\section*{Premises and conventions}

Let $G$ be a finite group of order $|G|$ whose unitary operators $U(g)$ commute with an unperturbed Hamiltonian. For states of half-integer spin, $G$ is the double group. A \emph{level} $a$ is a set of $d_a$ orthonormal eigenstates $|a\,i\rangle$ of equal energy that carry one unitary irreducible representation (irrep) $D^a$, with character $\chi_a$. An \emph{irreducible tensor operator} is a set of $d_f$ operators $T^f_m$ that transform by an irrep $D^f$:
\begin{equation}
U(g)|a\,i\rangle=\sum_k |a\,k\rangle D^a_{ki}(g),\qquad
U(g)\,T^f_m\,U(g)^\dagger=\sum_n T^f_n D^f_{nm}(g).
\label{eq:transform}
\end{equation}
We call the operator \emph{scalar} if $f$ is the totally symmetric irrep of $G$, for which $D^f(g)=1$ for every $g$, and \emph{non-scalar} if $f$ is any other irrep. The \emph{strength} of a transition is the squared modulus of its matrix element, without frequency or occupation factors.

We use two theorems on finite groups. By Schur's lemma, a matrix that commutes with all matrices of an irrep is a multiple of the unit matrix, and a symmetry-preserving linear map between inequivalent irreps is zero. The great orthogonality theorem, applied to $f$ and the totally symmetric irrep, gives
\begin{equation}
\frac{1}{|G|}\sum_g D^f_{nm}(g)=0\qquad\text{for non-scalar } f.
\label{eq:average}
\end{equation}

\section*{Step 1: separating symmetry from physics}

Collect the matrix elements between levels $a$ and $b$ in a rectangular matrix $M_{i,mj}=\langle a\,i|T^f_m|b\,j\rangle$, with row index $i$ and column index $(m,j)$. Insert $U^\dagger U=1$ on both sides of $T^f_m$ and use Eq.~\eqref{eq:transform}:
\begin{equation}
M_{i,mj}=\sum_{k,n,l} D^a_{ki}(g)^*\,M_{k,nl}\,D^f_{nm}(g)\,D^b_{lj}(g).
\label{eq:invariance}
\end{equation}
With the direct product $D^{fb}=D^f\otimes D^b$, which is unitary, this reads
\begin{equation}
M=D^a(g)^\dagger M\,D^{fb}(g),\qquad\text{or}\qquad D^a(g)\,M=M\,D^{fb}(g).
\label{eq:intertwine}
\end{equation}

These conditions are linear, so their solutions form a vector space. Averaging the map $M\mapsto D^{a\dagger}MD^{fb}$ over $G$ turns any matrix into a solution and leaves each solution unchanged, so the average is the projector onto that space. The dimension of the space is the trace of the projector,
\begin{equation}
N=\frac{1}{|G|}\sum_g \chi_a(g)^*\,\chi_f(g)\,\chi_b(g),
\label{eq:multiplicity}
\end{equation}
which is the number of times $a$ occurs in $f\otimes b$. If $N=0$, all the matrix elements vanish and the transition is forbidden.

For $N\ge1$, choose a basis of solutions $V^1,\dots,V^N$ that is orthonormal in the sense
\begin{equation}
\operatorname{Tr}\bigl(V^rV^{s\dagger}\bigr)=\delta_{rs}.
\label{eq:norm}
\end{equation}
The entries $V^r_{i,mj}$ are the $3jm$ symbols of $G$, in the convention where the first index belongs to the bra. They are fixed by the representation matrices and the choice of basis. Expanding $M$ in this basis gives the Wigner--Eckart theorem,
\begin{equation}
\langle a\,i|T^f_m|b\,j\rangle=\sum_{r=1}^{N}\langle a\|T^f\|b\rangle_r\,V^r_{i,mj}.
\label{eq:we}
\end{equation}
This equation defines the normalisation of the reduced matrix elements, $\langle a\|T^f\|b\rangle_r=\operatorname{Tr}(MV^{r\dagger})$, which contain the dependence on the particular operator and states.

\section*{Step 2: orthogonality of the $3jm$ symbols}

Each $V^r$ obeys Eq.~\eqref{eq:intertwine}, and $D^{fb}$ is unitary, so
\begin{equation}
D^a\,V^rV^{s\dagger}\,D^{a\dagger}
=V^rD^{fb}D^{fb\dagger}V^{s\dagger}=V^rV^{s\dagger}.
\end{equation}
The $d_a\times d_a$ matrix $V^rV^{s\dagger}$ therefore commutes with every $D^a(g)$, and by Schur's lemma it is a multiple of the unit matrix. Its trace is $\delta_{rs}$ by Eq.~\eqref{eq:norm}, so the multiple is $\delta_{rs}/d_a$. In components,
\begin{equation}
\sum_{m,j}V^r_{i,mj}\,V^{s\,*}_{i',mj}=\frac{\delta_{rs}\,\delta_{ii'}}{d_a}.
\label{eq:orth}
\end{equation}

\section*{Step 3: the line-strength sum rule}

Multiply Eq.~\eqref{eq:we} by its complex conjugate for row $i'$ and sum over $m$ and $j$. Equation~\eqref{eq:orth} removes the cross terms with $r\ne s$ and leaves
\begin{equation}
(MM^\dagger)_{ii'}=\frac{S}{d_a}\,\delta_{ii'},\qquad
S=\sum_{r=1}^{N}\bigl|\langle a\|T^f\|b\rangle_r\bigr|^2 .
\label{eq:mm}
\end{equation}
The diagonal elements give the \emph{line-strength sum rule}:
\begin{equation}
\boxed{\;\sum_{m,j}\bigl|\langle a\,i|T^f_m|b\,j\rangle\bigr|^2
=\frac{1}{d_a}\sum_{r}\bigl|\langle a\|T^f\|b\rangle_r\bigr|^2\;}
\label{eq:sumrule}
\end{equation}
The right side does not depend on $i$, and summing over $i$ shows that $S$ is the total strength of the line.

The rule extends to any normalised superposition $|\psi\rangle=\sum_i u_i|a\,i\rangle$. Its summed strength is $u^\dagger MM^\dagger u$, which equals $S/d_a$ by Eq.~\eqref{eq:mm}. Every state of the level thus carries the same share of the line, provided the sum runs over all operator components and all states of level $b$.

\section*{Step 4: the centre-of-gravity rule}

Let $t_m=\sum_i\langle a\,i|T^f_m|a\,i\rangle$ be the trace of one component over level $a$. In Eq.~\eqref{eq:invariance}, put $b=a$ and $j=i$, and sum over $i$. Unitarity gives $\sum_i D^{a\,*}_{ki}D^a_{li}=\delta_{kl}$, so
\begin{equation}
t_m=\sum_n t_n\,D^f_{nm}(g)\qquad\text{for every } g.
\end{equation}
Averaging over $G$ and using Eq.~\eqref{eq:average} yields
\begin{equation}
\sum_i\langle a\,i|T^f_m|a\,i\rangle=0\qquad\text{for non-scalar } f.
\label{eq:trace}
\end{equation}

Now add a Hermitian perturbation $W$. We take the gaps between levels to be large compared with its matrix elements, and keep energies to first order and states to zeroth order in $W$. The operators $U(g)WU(g)^\dagger$ span a finite-dimensional representation of $G$, which decomposes into irreps. Hence
\begin{equation}
W=W_0+W',\qquad W_0=\frac{1}{|G|}\sum_g U(g)\,W\,U(g)^\dagger ,
\end{equation}
where $W_0$ is the scalar part and $W'$ is a sum of components of non-scalar tensor operators.

By degenerate perturbation theory, the shifts $\delta_1,\dots,\delta_{d_a}$ are the eigenvalues of the matrix of $W$ within the level, so their sum is its trace. The matrix of $W_0$ commutes with $D^a$ and equals a number $w_a$ times the unit matrix. The matrix of $W'$ is traceless by Eq.~\eqref{eq:trace}. This gives the \emph{centre-of-gravity rule}:
\begin{equation}
\boxed{\;\frac{1}{d_a}\sum_{k=1}^{d_a}\delta_k=w_a\;}
\label{eq:cog}
\end{equation}
Each sublevel is counted as often as it is degenerate. The non-scalar part can split the level but keeps its barycentre; the scalar part moves the barycentre without splitting the level.

The two rules combine when level $b$ stays unsplit, with shift $w_b$, and $S\ne0$. Each zeroth-order eigenstate of level $a$ is a normalised superposition, so its summed strength is $I_k=S/d_a$. The strength-weighted centre of the split line therefore moves by
\begin{equation}
\frac{\sum_k I_k\,(\delta_k-w_b)}{\sum_k I_k}=w_a-w_b .
\label{eq:centre}
\end{equation}

\section*{Step 5: the Raman phonon of silicon under stress}

At the zone centre, lattice translations act as the identity, and the group for the diamond structure is $G=O_h$. Level $b$ is the phonon vacuum, of symmetry $A_{1g}$, from which we measure energies. Level $a$ consists of the three one-phonon states of symmetry $T_{2g}$, which transform as $yz$, $zx$, $xy$ in the cubic axes. We treat the phonons as harmonic and quote frequencies as wavenumbers, with $\omega_0$ the unstressed value.

Write the dynamical matrix under strain as $\omega_0^2(1+K)$, with $K$ real, symmetric and linear in the strain tensor $\varepsilon$. An eigenvalue $\kappa$ of $K$ gives $\omega=\omega_0\sqrt{1+\kappa}$, a first-order shift of $\omega_0\kappa/2$. The matrix of the perturbation, in wavenumbers, is then $\Delta=\omega_0K/2$.

Under $O_h$, a symmetric tensor $X$ splits into three irreducible parts: the isotropic part $X^A=\tfrac13(\operatorname{Tr}X)\,1$, the traceless diagonal part $X^E$, and the off-diagonal part $X^T$. They belong to $A_{1g}$, $E_g$ and $T_{2g}$. Since $(yz,zx,xy)=xyz\,(1/x,1/y,1/z)$, and each operation of $O_h$ permutes the coordinates with changes of sign, the $T_{2g}$ matrices equal the coordinate transformation matrices up to an overall sign. That sign cancels in $DKD^\dagger$, so $K$ transforms like the strain. Schur's lemma then allows one coupling constant for each part:
\begin{equation}
K=k_A\,\varepsilon^A+k_E\,\varepsilon^E+k_T\,\varepsilon^T .
\label{eq:K}
\end{equation}

We take linear elasticity, with tension positive and tensor shear strains: $\sigma_{xx}=C_{11}\varepsilon_{xx}+C_{12}(\varepsilon_{yy}+\varepsilon_{zz})$ and $\sigma_{xy}=2C_{44}\varepsilon_{xy}$, with their cyclic permutations. Part by part, this gives
\begin{equation}
\varepsilon^A=\frac{\sigma^A}{C_{11}+2C_{12}},\qquad
\varepsilon^E=\frac{\sigma^E}{C_{11}-C_{12}},\qquad
\varepsilon^T=\frac{\sigma^T}{2C_{44}} .
\end{equation}
A uniaxial stress $s$ along the unit vector $n$ is $\sigma_{\alpha\beta}=s\,n_\alpha n_\beta$, with trace $s$. Substitution in Eq.~\eqref{eq:K} gives
\begin{equation}
\Delta_{\alpha\alpha}=\Delta_A+\Delta_E\bigl(n_\alpha^2-\tfrac13\bigr),\qquad
\Delta_{\alpha\beta}=\Delta_T\,n_\alpha n_\beta\quad(\alpha\ne\beta),
\label{eq:shiftmatrix}
\end{equation}
where
\begin{equation}
\Delta_A=\frac{\omega_0k_A\,s}{6(C_{11}+2C_{12})},\qquad
\Delta_E=\frac{\omega_0k_E\,s}{2(C_{11}-C_{12})},\qquad
\Delta_T=\frac{\omega_0k_T\,s}{4C_{44}} .
\label{eq:deltas}
\end{equation}
Because $\sum_\alpha n_\alpha^2=1$, the $E_g$ and $T_{2g}$ terms are traceless, as Eq.~\eqref{eq:trace} requires. The barycentre moves by $\Delta_A$, the effect of the hydrostatic part of the stress, whatever the direction $n$.

For the Raman transition operator we take a symmetric, stress-independent polarisability $P_{\alpha\beta}$. With $b=A_{1g}$, Eq.~\eqref{eq:multiplicity} gives $N=1$ for its $T_{2g}$ part $(P_{yz},P_{zx},P_{xy})$ and $N=0$ for the other two parts. The normalised solution is $V_{i,m}=\delta_{im}/\sqrt3$, so the matrix elements are $\rho\,\delta_{im}$, with $\rho=\langle a\|T^f\|b\rangle/\sqrt3$. A mode with real unit eigenvector $u$ has strength $|\rho|^2u_m^2$ in component $m$. The three components add to $|\rho|^2=S/3$, in agreement with Eq.~\eqref{eq:sumrule}.

\section*{Numerical illustration: compression along $[110]$}

For $n=(1,1,0)/\sqrt2$, Eq.~\eqref{eq:shiftmatrix} becomes
\begin{equation}
\Delta=\Delta_A\,1+
\begin{pmatrix}
\Delta_E/6 & \Delta_T/2 & 0\\
\Delta_T/2 & \Delta_E/6 & 0\\
0 & 0 & -\Delta_E/3
\end{pmatrix}.
\end{equation}
Its eigenvectors are $(1,\pm1,0)/\sqrt2$ and $(0,0,1)$, with shifts
\begin{equation}
\delta_{1,2}=\Delta_A+\frac{\Delta_E}{6}\pm\frac{\Delta_T}{2},\qquad
\delta_3=\Delta_A-\frac{\Delta_E}{3}.
\end{equation}

We use the compiled silicon values $\omega_0=517$~cm$^{-1}$ (Ioffe Institute, 300~K) and $C_{11}=165.64$~GPa, $C_{12}=63.94$~GPa, $C_{44}=79.51$~GPa (Oses 2018). The couplings $k_A=-6$, $k_E=0.5$ and $k_T=-1.5$ are assumed model parameters, so the shifts below are those of the model. For $s=-1$~GPa, Eq.~\eqref{eq:deltas} gives $\Delta_A=1.761$~cm$^{-1}$, $\Delta_E=-1.271$~cm$^{-1}$ and $\Delta_T=2.438$~cm$^{-1}$. The table lists the three modes, with strengths in units of $|\rho|^2$.

\begin{center}
\begin{tabular}{clccccc}
\hline
$k$ & $u$ & $\delta_k$ (cm$^{-1}$) & $\delta_k-\Delta_A$ (cm$^{-1}$) & $P_{yz}$ & $P_{zx}$ & $P_{xy}$\\
\hline
1 & $(1,1,0)/\sqrt2$ & $2.769$ & $1.007$ & $1/2$ & $1/2$ & $0$\\
2 & $(1,-1,0)/\sqrt2$ & $0.330$ & $-1.431$ & $1/2$ & $1/2$ & $0$\\
3 & $(0,0,1)$ & $2.185$ & $0.424$ & $0$ & $0$ & $1$\\
\hline
\end{tabular}
\end{center}

The strengths in each row add to one, which is the sum rule. The displacements $\delta_k-\Delta_A$ add to zero, which is the centre-of-gravity rule. Summed over all three components, the spectrum is centred at a shift of $1.761$~cm$^{-1}$, equal to $\Delta_A$ as Eq.~\eqref{eq:centre} requires.

A single scattering geometry need not perform that sum. For linear incident and scattered polarisations, given by real unit vectors $e$ and $e'$, the amplitude is the matrix element of $\sum_{\alpha,\beta}e'_\alpha P_{\alpha\beta}e_\beta$. In backscattering along $[001]$ with both polarisations in the $xy$ plane, $P_{yz}$ and $P_{zx}$ drop out, and $P_{xy}$ enters with the factor $e'_xe_y+e'_ye_x$. When this factor is nonzero, the spectrum consists of mode 3, at a shift of $2.185$~cm$^{-1}$. Reading this line as the barycentre would multiply the inferred stress by $\delta_3/\Delta_A$, an overestimate of its magnitude by 24\% in this model.

How do the three modes move when the same stress is applied along another direction? The figure shows the eigenvalues of Eq.~\eqref{eq:shiftmatrix} for $s=-1$~GPa and the same couplings as $n$ turns by an angle $\theta$ from $[001]$ through $[111]$ to $[110]$, where the modes take the shifts and labels of the table. The level splits into a singlet and a doublet along $[001]$ and $[111]$ and into three modes elsewhere, but the mean of the three shifts stays at $\Delta_A=1.761$~cm$^{-1}$ for every direction.

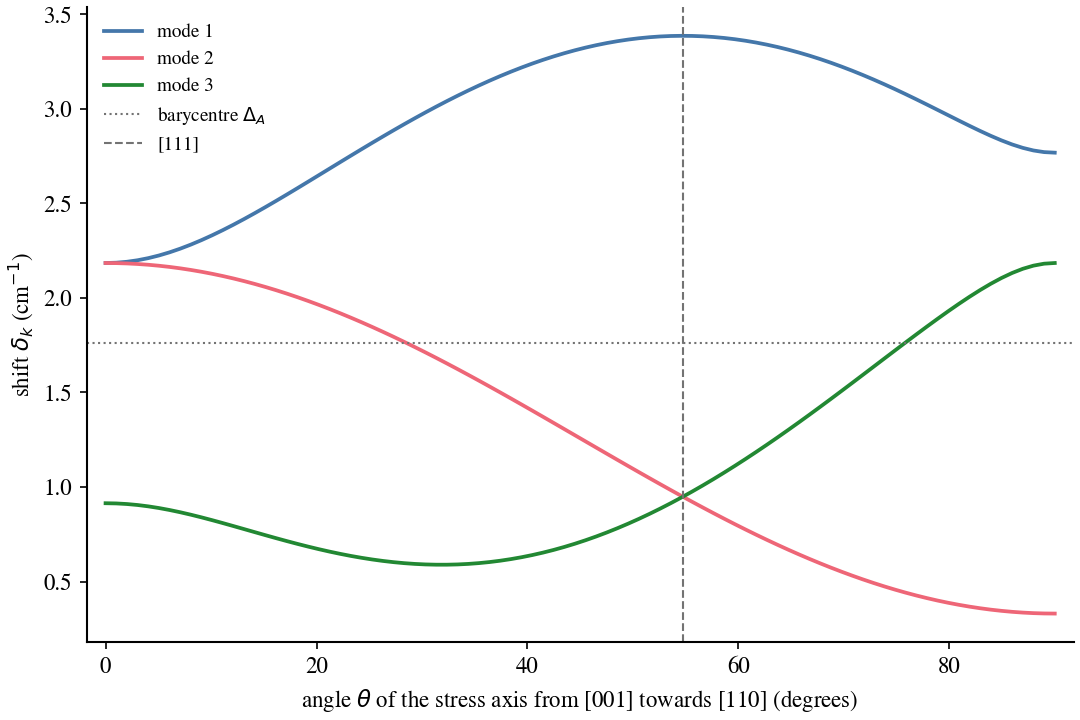

